\section*{Information backflow in pure dephasing: limits and scaling}

\subsection*{Model and dimensionless form}
One optical transition of a SiV centre in diamond is modelled as a two-level system without population transfer:
\begin{equation}
\frac{H}{\hbar}=\frac{\omega_0}{2}\sigma_z+\sum_k\omega_k b_k^\dagger b_k+\frac{\sigma_z}{2}\sum_k g_k(b_k+b_k^\dagger).
\end{equation}
At $t=0$ the state factorises and the bath is thermal. With real $g_k$ and $\eta>0$, $s>0$,
\begin{equation}
J(\omega)=\sum_k g_k^2\,\delta(\omega-\omega_k)=\eta\,\omega^s\omega_c^{1-s}e^{-\omega/\omega_c}.
\end{equation}
The two bath branches separate by displacements of modulus $g_k|1-e^{i\omega_k t}|/\omega_k$. Their thermal overlap gives $|\rho_{01}(t)|=|\rho_{01}(0)|e^{-\Lambda(t)}$,
\begin{equation}
\Lambda=\int_0^\infty\! d\omega\,\frac{J(\omega)}{\omega^2}\coth\frac{\hbar\omega}{2k_BT}\,(1-\cos\omega t),\qquad \gamma=\dot\Lambda .
\end{equation}
Set $x=\omega_c t$, $\tau=k_BT/\hbar\omega_c$, $u=\omega/\omega_c$. Then
\begin{equation}
\frac{\gamma}{\eta\omega_c}=G_s(x,\tau)=\int_0^\infty\! du\,u^{s-1}e^{-u}\coth\frac{u}{2\tau}\,\sin ux .
\end{equation}
For the pair $(|0\rangle\pm|1\rangle)/\sqrt2$ the trace distance is $D=e^{-\Lambda}$. Backflow means $\dot D>0$, hence $\gamma<0$. Its times do not depend on $\eta$.

\subsection*{Zero temperature: the threshold $s=2$}
With $\theta=\arctan x$,
\begin{equation}
G_s(x,0)=\Gamma(s)\cos^s\!\theta\,\sin s\theta .
\end{equation}
Since $0<\theta<\pi/2$, a negative value requires $s\theta>\pi$, which is reachable if and only if $s>2$. The first zero is $x_1=\tan(\pi/s)$.

\textbf{Time.} Expanding the sine, or $e^{-u}$ at small $u$, gives
\begin{align}
x\ll1:&\quad G_s\simeq\Gamma(s+1)\,x\left[1-\tfrac{(s+1)(s+2)}{6}x^2\right],\\
x\gg1:&\quad G_s\simeq\frac{\Gamma(s)}{x^{s}}\left[\sin\frac{\pi s}{2}-\frac{s}{x}\cos\frac{\pi s}{2}\right].
\end{align}
The moduli of the leading terms meet at $x=(|\sin(\pi s/2)|/s)^{1/(s+1)}$.

\textbf{Ohmicity.} For $s>1$, integration gives $\Lambda=\eta\Gamma(s-1)[1-\cos((s-1)\theta)\cos^{s-1}\theta]$. For $2<s\le4$, $\gamma$ stays negative after $x_1$, and
\begin{equation}
\ln\frac{D(\infty)}{D(t_1)}=\eta\,\Gamma(s-1)\cos^s(\pi/s).
\end{equation}
Near threshold, $s=2+\epsilon$: $x_1=4/(\pi\epsilon)+2/\pi+O(\epsilon)$, and the logarithm tends to $\eta(\pi\epsilon/4)^2$. Backflow starts at infinite time with zero amplitude. For $s\gg1$, $x_1\simeq\pi/s+\pi^3/(3s^3)$.

\textbf{Coupling.} For $s=3$ the revival is $\Delta D=e^{-\eta}-e^{-9\eta/8}$. It is $\eta/8-17\eta^2/128$ at small $\eta$ and tends to $e^{-\eta}$ at large $\eta$. The maximum lies at $\eta=8\ln(9/8)=$ 0.942.

\subsection*{Temperature: from $s=2$ to $s=3$}
\textbf{Low}, $\tau\ll1$ and $\tau x\ll1$: from $\coth(u/2\tau)=1+2\sum_{n\ge1}e^{-nu/\tau}$,
\begin{equation}
G_s(x,\tau)-G_s(x,0)\simeq2\,\Gamma(s+1)\zeta(s+1)\,\tau^{s+1}x .
\end{equation}
\textbf{High}, $\tau\to\infty$ at fixed $x$, $s>1$: from $\coth(u/2\tau)\simeq2\tau/u+u/6\tau$,
\begin{equation}
G_s\simeq2\tau\,\Gamma(s-1)\cos^{s-1}\!\theta\sin((s-1)\theta)+\frac{\Gamma(s+1)}{6\tau}\cos^{s+1}\!\theta\sin((s+1)\theta).
\end{equation}
The leading term turns negative if and only if $s>3$. The low- and high-temperature initial slopes, $\Gamma(s+1)$ and $2\tau\Gamma(s)$, meet at $\tau=s/2$.

At finite temperature:
\begin{itemize}
\item $s\le2$: no backflow. Each exponential in the sum contributes a positive multiple of $\sin(s\arctan(x/a_n))$, $a_n=1+n/\tau$.
\item $s>3$: backflow at every $T$. Suppose $\gamma\ge0$ throughout. Then $h(t)=\Lambda(\infty)-\Lambda(t)\ge0$ is the cosine transform of $K=J\coth(\hbar\omega/2k_BT)/\omega^2$, and $\int_0^\infty h\,dt=\pi K(0)/2=0$. This contradicts $h(0)>0$.
\item $2<s\le3$: backflow for small enough $\tau$; none in the leading high-temperature term.
\end{itemize}

\subsection*{The case $s=3$}
For linearly dispersing bulk acoustic phonons coupled through strain, $g_k^2\propto\omega$ and the mode density is $\propto\omega^2$, so $s=3$. Let $y=\pi\tau x=\pi k_BTt/\hbar$. As $\tau\to0$ at fixed $y$, applying $-\partial_x^2$ to $\int_0^\infty\sin(ux)\coth(u/2\tau)\,du=\pi\tau\coth\pi\tau x$ (convergence factor understood) gives
\begin{equation}
G_3\simeq-2(\pi\tau)^3\frac{\cosh y}{\sinh^3y}.
\end{equation}
This is $-2/x^3$ for $y\ll1$ and $-8(\pi\tau)^3e^{-2y}$ for $y\gg1$. At fixed $\tau$ and $x\to\infty$, the term $-2\tau u^2$ in the expansion of $u^2e^{-u}\coth(u/2\tau)$ leaves $G_3\simeq+4\tau/x^3$. The two expressions balance at
\begin{equation}
\frac{y^3\cosh y}{\sinh^3y}=2\tau,\qquad y\simeq\tfrac12\ln\frac{2y^3}{\tau}\quad(y\gg1).
\end{equation}
The revival therefore ends at a second zero $t_2$. The plateau shifts to $\Lambda(\infty)\simeq\eta(1+\pi^2\tau^2/3)$.

\subsection*{Numbers at 4 K}
The Debye temperature of diamond is $\Theta_D=$ 2250 K (compiled value, Råsander 2015). The cutoff is assumed: the peak of $J$, at $3\omega_c$, is placed at $k_B\Theta_D/\hbar$. The coupling $\eta=$ 0.5 is also assumed. The results belong to this model.

\begin{tabular}{ll}
$\omega_c$ & 98.2 ps$^{-1}$\\
$\tau$ & 0.00533\\
first zero, $t_1=\sqrt3/\omega_c$ & 17.6 fs\\
thermal crossover $y=1$, $t=\hbar/(\pi k_BT)$ & 0.608 ps\\
$t_2$ from the balance & 3.36 ps\\
$t_2$ from the full sum over $n$ & 3.54 ps\\
slope crossover, $\tau=3/2$ & 1120 K\\
$D(t_1)$ & 0.570\\
$D(\infty)$ & 0.607
\end{tabular}

The model shows backflow at this temperature, although $s=3$ gives none in the high-temperature limit.

The dip below zero, where backflow occurs, becomes shallower and shorter as the temperature rises from 4 K through 40 K to 150 K, and is absent at 300 K. Plotted is $x^3G_3$ from the full sum over $n$, with $s=3$ and $\omega_c$ fixed at the value in the table; the factor $x^3$ leaves the sign of $\gamma$ unchanged and turns the long-time tail into the plateau $4\tau$.

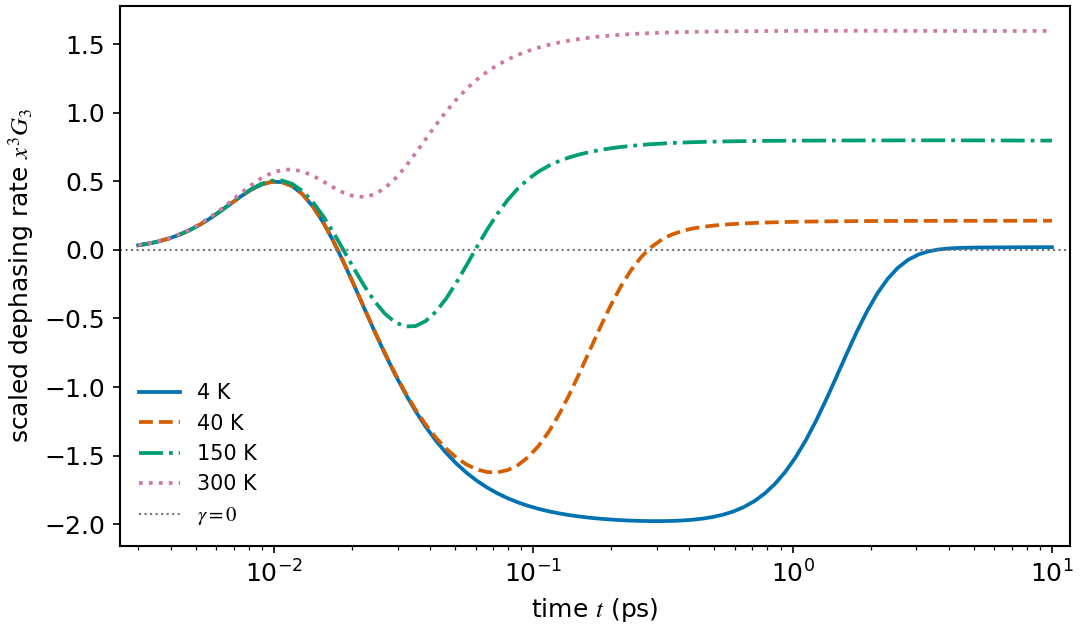

